\section*{Triple-row majority: response of the charge-sharing margin}

\paragraph{Result.}
Three equal cells of capacitance $C_c$ are connected together to a floating bit line of capacitance $C_b$, precharged to $V/2$. If $k$ cells store a one (level $V$) and the others a zero (level $0$), the bit line shifts from $V/2$ by
\begin{equation}
\Delta_k=\frac{(2k-3)\,C_cV}{2(3C_c+C_b)} .
\label{eq:shift}
\end{equation}
An ideal sense amplifier with reference $V/2$ returns one for $\Delta_k>0$ and zero for $\Delta_k<0$, hence the majority. Fixing one cell at zero gives AND of the other two; fixing it at one gives OR.

If the ones have decayed to a level $U$ while the zeros, precharge and reference are unchanged, then
\begin{equation}
\Delta_k=\frac{C_c\left(kU-\frac{3}{2}V\right)}{3C_c+C_b} .
\label{eq:leak}
\end{equation}

The premises are linear capacitors, a constant cell-plate potential $V_p$, conserved charge and complete equalisation.

\paragraph{Question.}
An embedded trench DRAM has $C_c=$ 15 fF, $C_b=$ 30 fF and $V=$ 1.0 V. How does $\Delta_2$, the shift for two ones and a zero, respond to each of these changes made alone?
\begin{enumerate}
\item[(a)] $C_b$ rises to 60 fF.
\item[(b)] $C_c$ rises to 30 fF in all three cells.
\item[(c)] The supply falls to 0.8 V, and the stored ones, precharge and reference follow it.
\item[(d)] The stored ones decay to 0.8 V at the original supply.
\end{enumerate}

\paragraph{Answer by reasoning.}
Count charge relative to a state with every node at $V/2$. A one brings $+C_cV/2$, a zero $-C_cV/2$, and the bit line nothing. Two ones and a zero leave $C_cV/2$, spread over $3C_c+C_b$, which is five times $C_c$.
\begin{enumerate}
\item[(a)] The same excess spreads over seven times $C_c$: $\Delta_2$ falls by the factor $5/7$.
\item[(b)] The excess doubles, but the total capacitance grows by $8/5$: $\Delta_2$ rises by the factor $5/4$, less than double.
\item[(c)] Every voltage scales together: $\Delta_2$ falls by the factor $4/5$.
\item[(d)] Each one loses $C_cV/5$, so the two together lose four fifths of the excess $C_cV/2$: $\Delta_2$ falls by the factor $1/5$.
\end{enumerate}

\paragraph{Answer by calculation.}
Equation (\ref{eq:shift}) gives the first four rows, equation (\ref{eq:leak}) the last.

\begin{center}
\begin{tabular}{lcc}
Condition & $\Delta_2$ (mV) & Ratio to original \\
\hline
Original & 100 & 1 \\
(a) larger $C_b$ & 71.4 & 0.714 \\
(b) larger $C_c$ & 125 & 1.25 \\
(c) lower supply & 80 & 0.800 \\
(d) decayed ones & 20 & 0.200
\end{tabular}
\end{center}

Changes (c) and (d) give the ones the same level, yet (d) costs more because the reference stays put. In (d) the shift for a single one moves the other way, from −100 mV to −140 mV, further from the reference. By equation (\ref{eq:leak}), $\Delta_2$ vanishes when $U$ is three quarters of $V$, here 0.750 V, whatever the capacitances; below that level two ones are read as zero.

When the supply, precharge and reference follow the ones down, $\Delta_2$ shrinks in proportion to their level; when the ones decay alone, it falls four times as steeply and changes sign. The figure plots both cases against the level of the ones, for $C_c=$ 15 fF and $C_b=$ 30 fF, with the supply held at 1.0 V in the case of decay.

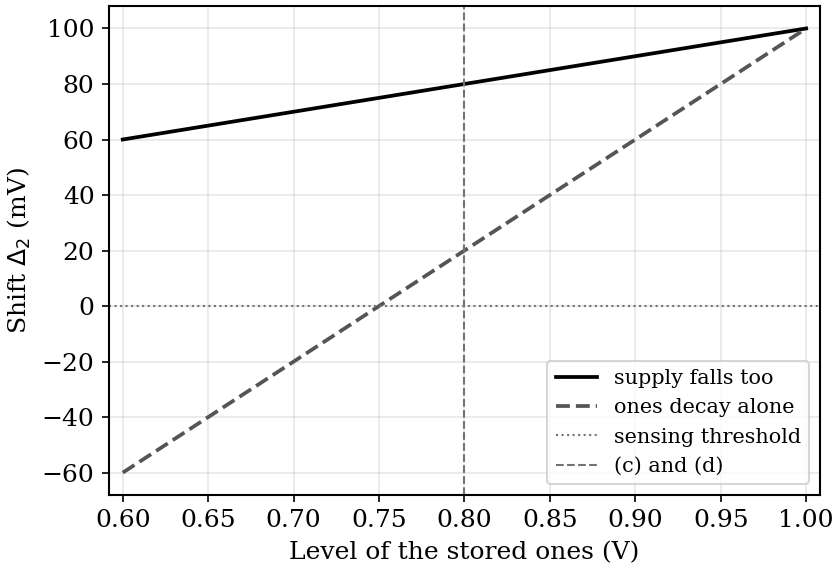

\paragraph{Proof.}
Let $V_f$ be the common final voltage. Charge conservation on the connected nodes reads
\begin{equation}
kC_c(U-V_p)+(3-k)C_c(0-V_p)+\frac{C_bV}{2}
=C_bV_f+3C_c(V_f-V_p) .
\label{eq:charge}
\end{equation}
The terms in $V_p$ cancel, so
\begin{equation}
V_f=\frac{kC_cU+C_bV/2}{3C_c+C_b} .
\end{equation}
Subtracting $V/2$ gives equation (\ref{eq:leak}), and $U=V$ gives equation (\ref{eq:shift}). The factor $2k-3$ is negative for $k=0,1$ and positive for $k=2,3$, which is the majority rule. With one cell fixed at zero, $k\geq2$ requires both other cells to store one (AND); with it fixed at one, either suffices (OR).